\section*{How the permittivity of a polycrystalline uniaxial gate oxide responds to change}

\subsection*{The question}

A gate stack contains a film of polycrystalline hexagonal La$_2$O$_3$ on an interface layer. We represent the film by a model in which each grain is a linear, lossless dielectric with a threefold or sixfold symmetry axis, the $c$ axis. A symmetric second-rank tensor that is unchanged by one third of a turn about an axis is isotropic in the plane normal to that axis. The relative permittivity of a grain therefore has the principal values $p$, $p$ and $q$, with $p$ in the basal plane and $q$ along $c$.

For the baseline film we take the assumed values $p=20$ and $q=30$. They are model parameters, so all numerical results below belong to the model and are not measured properties of La$_2$O$_3$. The baseline film is dense, and its grains are equiaxed and randomly oriented.

In which direction, and by how much, do the effective relative permittivity $e$ of the film and the equivalent oxide thickness of the stack move under each of the following changes? Each change starts from the baseline and leaves the layer thicknesses fixed.

\begin{itemize}
\item[A.] The basal value $p$ rises by 10\%.
\item[B.] The axial value $q$ rises by 10\%.
\item[C.] The difference $q-p$ doubles while the mean of the three principal values stays fixed.
\item[D.] The grain diameter is halved.
\item[E.] Voids replace 5\% of the film volume.
\item[F.] The $c$ axes are aligned, either along the film normal or within the film plane.
\end{itemize}

\subsection*{The self-consistent permittivity}

We use four premises. The fields are electrostatic and there is no free charge in the film. The grains are continuous dielectrics whose principal values do not depend on their size, and their boundaries have no thickness. The grains are small compared with the film thickness, so that the film is treated as a bulk composite. Finally, we adopt Bruggeman's approximation: each grain is treated as a sphere embedded in a uniform, isotropic medium that has the unknown permittivity $e$ of the film itself.

Consider one sphere of radius $R$. Let the distant field $E_0$ point along a principal axis with principal value $k$, which is either $p$ or $q$, and measure the polar angle $\theta$ from that axis. The potentials
\begin{equation}
\phi_{\mathrm{in}}=-E_{\mathrm{in}}\,r\cos\theta,\qquad
\phi_{\mathrm{out}}=-E_0\left(r-g\,\frac{R^3}{r^2}\right)\cos\theta
\label{eq:pot}
\end{equation}
satisfy the field equations in their regions. The inner field is uniform and lies along a principal axis, so the inner displacement is parallel to it. Continuity of the potential at $r=R$ gives $E_{\mathrm{in}}=(1-g)E_0$, and continuity of the normal displacement gives $kE_{\mathrm{in}}=e(1+2g)E_0$. The solution is
\begin{equation}
g(k,e)=\frac{k-e}{k+2e},\qquad
\frac{E_{\mathrm{in}}}{E_0}=\frac{3e}{k+2e}.
\label{eq:sphere}
\end{equation}
The factor $g$ measures the dipole that the grain presents to its surroundings. A field in any other direction is handled by superposing its three principal components.

For random orientations, the squared cosine between the applied field and each principal axis averages to $1/3$, and the transverse response averages to zero. The mean dipole factor is thus
\begin{equation}
G(e)=\frac{2g(p,e)+g(q,e)}{3}
=\frac{pq+pe-2e^2}{(p+2e)(q+2e)}.
\label{eq:G}
\end{equation}
Self-consistency requires the mean displacement to equal $\varepsilon_0 e$ times the mean field, where $\varepsilon_0$ is the vacuum permittivity. Since $(k-e)E_{\mathrm{in}}=3e\,g\,E_0$, this requirement is $G(e)=0$. The same condition makes the mean field in the grains, $(1-G)E_0$, equal to the applied field. Setting the numerator of Eq.~\eqref{eq:G} to zero gives
\begin{equation}
2e^2-pe-pq=0.
\label{eq:quad}
\end{equation}
The product of the two roots is $-pq/2$, so one is positive and one is negative. The positive root is the permittivity of the film:
\begin{equation}
e=\frac{p+\sqrt{p^2+8pq}}{4}.
\label{eq:result}
\end{equation}

Two properties of this result guide the predictions. First, the left side of Eq.~\eqref{eq:quad} equals $p(p-q)$ at $e=p$ and $2q(q-p)$ at $e=q$. These values have opposite signs when $p\ne q$, so $e$ lies between $p$ and $q$. Second,
\begin{equation}
\frac{\partial g}{\partial k}=\frac{3e}{(k+2e)^2}>0,\qquad
\frac{\partial g}{\partial e}=-\frac{3k}{(k+2e)^2}<0.
\label{eq:mono}
\end{equation}
This gives a sign rule: a change that raises the mean dipole factor at fixed $e$ must be balanced by a rise of $e$, and a change that lowers it by a fall.

\subsection*{The baseline stack}

The film, of thickness $t$, and the interface layer act as capacitors in series. We define the equivalent oxide thickness as $t_{\mathrm{eq}}=\varepsilon_0\kappa/C$, where $C$ is the capacitance per area of the two layers and $\kappa$ is a reference permittivity. Adding the reciprocal capacitances gives
\begin{equation}
t_{\mathrm{eq}}=t_{\mathrm{i}}+\frac{\kappa t}{e},
\label{eq:eot}
\end{equation}
where $t_{\mathrm{i}}$ is the equivalent thickness of the interface layer. We take the assumed values $\kappa=3.9$, $t=20$~nm and $t_{\mathrm{i}}=0.5$~nm. Equations~\eqref{eq:result} and \eqref{eq:eot} then give the baseline values $e_{\mathrm b}=23.03$ and $t_{\mathrm{eq}}=3.887$~nm.

If the permittivity changes by the fraction $\eta=\Delta e/e_{\mathrm b}$, the equivalent thickness shifts by
\begin{equation}
\Delta t_{\mathrm{eq}}=-\frac{\kappa t}{e_{\mathrm b}}\,\frac{\eta}{1+\eta}.
\label{eq:shift}
\end{equation}
The shift has the sign opposite to $\eta$ and is independent of the interface layer. Each part of the question therefore reduces to finding $\eta$.

\subsection*{Changes A and B: raising one principal value}

\paragraph{Reasoning.} Raising $p$ or $q$ raises the mean dipole factor, so $e$ rises in both cases. Multiplying $p$ and $q$ by a common factor multiplies Eq.~\eqref{eq:result} by that factor. The two logarithmic sensitivities must therefore add up to one. Two of the three axes carry $p$, so in a nearly isotropic grain the shares are $2/3$ for $p$ and $1/3$ for $q$.

To find the shares at any anisotropy, differentiate Eq.~\eqref{eq:quad}, which gives $(4e-p)\,\mathrm{d}e=(e+q)\,\mathrm{d}p+p\,\mathrm{d}q$. Using Eq.~\eqref{eq:quad} again to eliminate $q$ yields
\begin{equation}
S_p=\frac{\partial\ln e}{\partial\ln p}=\frac{2e}{4e-p},\qquad
S_q=\frac{\partial\ln e}{\partial\ln q}=\frac{2e-p}{4e-p}.
\label{eq:sens}
\end{equation}
Because $4e-p=\sqrt{p^2+8pq}$ is positive, $S_p$ exceeds $S_q$ for all positive $p$ and $q$. The basal value is the stronger lever even when the axial value is the larger number. At the baseline $S_p=0.639$ and $S_q=0.361$, which predict gains of 6.39\% for A and 3.61\% for B.

\paragraph{Calculation.} With $p=22.0$, Eq.~\eqref{eq:result} gives $e=24.48$, a gain of 6.31\%. With $q=33.0$ it gives $e=23.84$, a gain of 3.53\%. Both gains fall short of the linear predictions because the curvatures are negative:
\begin{equation}
\frac{\partial^2e}{\partial p^2}=-\frac{4q^2}{(4e-p)^3},\qquad
\frac{\partial^2e}{\partial q^2}=-\frac{4p^2}{(4e-p)^3}.
\label{eq:curv}
\end{equation}

\subsection*{Change C: more anisotropy at the same mean}

\paragraph{Reasoning.} Write $m=(2p+q)/3$ for the mean and $d=q-p$ for the anisotropy, so that $p=m-d/3$ and $q=m+2d/3$. By Eq.~\eqref{eq:sphere}, the field in a grain is weakest along the axis of highest permittivity. The film permittivity is the average of the three principal values weighted by these fields, with weight $e/(k+2e)$ for each axis. At the baseline the $c$ axis has the weight 0.303, which is less than $1/3$. The larger principal value is underweighted, so $e$ lies below $m$.

To find the deficit, evaluate the left side of Eq.~\eqref{eq:quad} with $m$ in place of $e$, which gives $2d^2/9$. Subtracting Eq.~\eqref{eq:quad} and factoring out $m-e$ leaves
\begin{equation}
m-e=\frac{2d^2}{9\,(2m+2e-p)}\simeq\frac{2d^2}{27m},
\label{eq:deficit}
\end{equation}
where the last form is the leading order in $d/m$. The deficit is positive for either sign of $d$, and doubling $d$ should multiply it by about four. With the baseline values $m=23.33$ and $d=10.0$, the predicted change is $\Delta e\simeq-2d^2/(9m)$, a loss of 4.14\%.

\paragraph{Calculation.} The new principal values are $p=16.67$ and $q=36.67$. Equation~\eqref{eq:result} gives $e=22.14$, a loss of 3.87\%. The deficit grows from 0.306 to 1.197, by a factor of 3.92. This factor is below four because the denominator in Eq.~\eqref{eq:deficit} also grows. An estimate based on the mean $m$ would miss the whole effect of this change.

\subsection*{Change D: smaller grains}

\paragraph{Reasoning.} Under our premises the material description contains no length other than the size of the grains. Shrinking all grains by a common factor shrinks the field pattern with them and leaves the mean field and mean displacement unchanged. The predicted effect is zero.

\paragraph{Calculation.} The radius $R$ cancels from both boundary conditions and is absent from Eq.~\eqref{eq:sphere}. Hence $e=e_{\mathrm b}$ and $\Delta t_{\mathrm{eq}}=0$. In this model, a process step that alters the grain size while preserving the principal values, the equiaxed shape, the random orientation and the density leaves the capacitance unchanged.

\subsection*{Change E: voids}

\paragraph{Reasoning.} We treat the voids as small, randomly dispersed spheres of relative permittivity one and volume fraction $f$. They enter the average dipole factor with their volume weight, so the self-consistency condition becomes
\begin{equation}
(1-f)\,G(e)+f\,\frac{1-e}{1+2e}=0.
\label{eq:void}
\end{equation}
The void term is negative for $e>1$, and the sign rule predicts a fall of $e$. At the baseline $G$ vanishes, and its slope from Eq.~\eqref{eq:G} is $-(4e-p)/[(p+2e)(q+2e)]$. Expanding Eq.~\eqref{eq:void} to first order in $f$ therefore gives
\begin{equation}
\Delta e\simeq-f\,\frac{e_{\mathrm b}-1}{2e_{\mathrm b}+1}\,
\frac{(p+2e_{\mathrm b})(q+2e_{\mathrm b})}{4e_{\mathrm b}-p}.
\label{eq:voidlin}
\end{equation}
For isotropic grains of large permittivity this reduces to $\eta\simeq-3f/2$, so each percent of voids costs about one and a half percent of permittivity. With the baseline values, Eq.~\eqref{eq:voidlin} predicts a loss of 7.08\%.

\paragraph{Calculation.} By Eq.~\eqref{eq:mono}, the left side of Eq.~\eqref{eq:void} decreases monotonically with $e$. It is positive at $e=1$ and negative at $e=e_{\mathrm b}$, so it has a single root between them. Numerical solution gives $e=21.40$, a loss of 7.07\%.

The plain volume average $(1-f)e_{\mathrm b}+f$ would give a smaller loss, 4.78\%. The difference arises because the field in a void is 1.47 times the mean field, by Eq.~\eqref{eq:sphere}. The voids thus carry more weight than their volume fraction.

\subsection*{Change F: aligned $c$ axes}

\paragraph{Reasoning.} Alignment removes the premise of random orientation, so Eq.~\eqref{eq:result} describes the starting point but not the aligned film. The quantity that now enters Eq.~\eqref{eq:eot} is the permittivity along the film normal. With the $c$ axes along the normal, the gate field samples $q$; with the $c$ axes in the plane, it samples $p$. Since $p<e_{\mathrm b}<q$, the first alignment raises the permittivity and the second lowers it. To first order in $d$ the baseline equals $m$, so the predicted changes are $+2d/3$ and $-d/3$. These are a gain of 29.0\% and a loss of 14.5\%.

\paragraph{Calculation.} In either aligned film, the normal is a principal axis of every grain and has the same principal value in all of them. This holds for $c$ axes in the plane whatever their azimuths. A uniform field along the normal then produces a uniform displacement along the normal, and both boundary conditions are met at every grain boundary. The permittivity along the normal is therefore $q$ in the first case and $p$ in the second, without use of the embedding approximation. The changes are a gain of 30.3\% and a loss of 13.1\%. For an oxide with $q<p$ the two signs would be interchanged.

The anisotropy $d$ is varied in the figure at the fixed mean $m=23.33$, and the permittivity along the normal is shown for the random film and the two aligned films. The aligned films respond at first order in $d$ and exchange places at $d=0$, whereas the random film touches $m$ there and falls below it on both sides, at second order. This is why aligning the axes at the baseline, $d=10.0$, changes the permittivity much more than doubling the anisotropy of the random film to $d=20.0$.

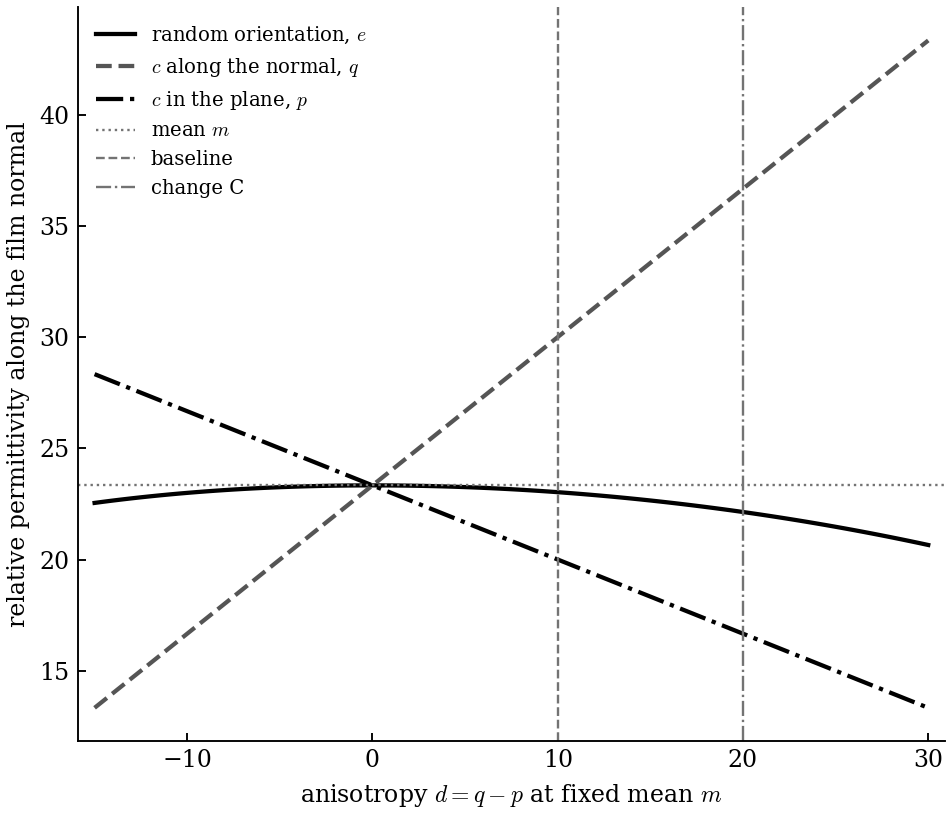

\subsection*{The answers compared}

The table collects the predictions and the calculated responses, with the thickness shifts from Eq.~\eqref{eq:shift}.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Change & Predicted $\eta$ (\%) & Calculated $\eta$ (\%) & $e$ & $\Delta t_{\mathrm{eq}}$ (nm)\\
\hline
A: higher $p$ & $+6.39$ & $+6.31$ & $24.48$ & $-0.201$\\
B: higher $q$ & $+3.61$ & $+3.53$ & $23.84$ & $-0.116$\\
C: doubled anisotropy & $-4.14$ & $-3.87$ & $22.14$ & $+0.136$\\
D: halved grain size & $0$ & $0$ & $23.03$ & $0$\\
E: voids & $-7.08$ & $-7.07$ & $21.40$ & $+0.258$\\
F: $c$ along the normal & $+29.0$ & $+30.3$ & $30.00$ & $-0.787$\\
F: $c$ in the plane & $-14.5$ & $-13.1$ & $20.00$ & $+0.513$\\
\hline
\end{tabular}
\end{center}

For the assumed parameters, the two alignments produce the largest responses, followed by the voids and then by the rise in $p$.

The same equations give the void fraction $f^{*}$ that would cancel the gain from change A. Let $G_{\mathrm A}$ be the value of Eq.~\eqref{eq:G} with the raised $p$ and with $e=e_{\mathrm b}$. Equation~\eqref{eq:void} is linear in $f$, so requiring it to hold at $e=e_{\mathrm b}$ gives
\begin{equation}
f^{*}=\frac{G_{\mathrm A}}{G_{\mathrm A}+(e_{\mathrm b}-1)/(2e_{\mathrm b}+1)}.
\label{eq:breakeven}
\end{equation}
For the model film $f^{*}$ is 4.19\%. A process change that raises $p$ by 10\% at fixed $q$ and fixed thicknesses lowers the equivalent oxide thickness if it introduces a void fraction below this value, and raises it if the void fraction is above this value.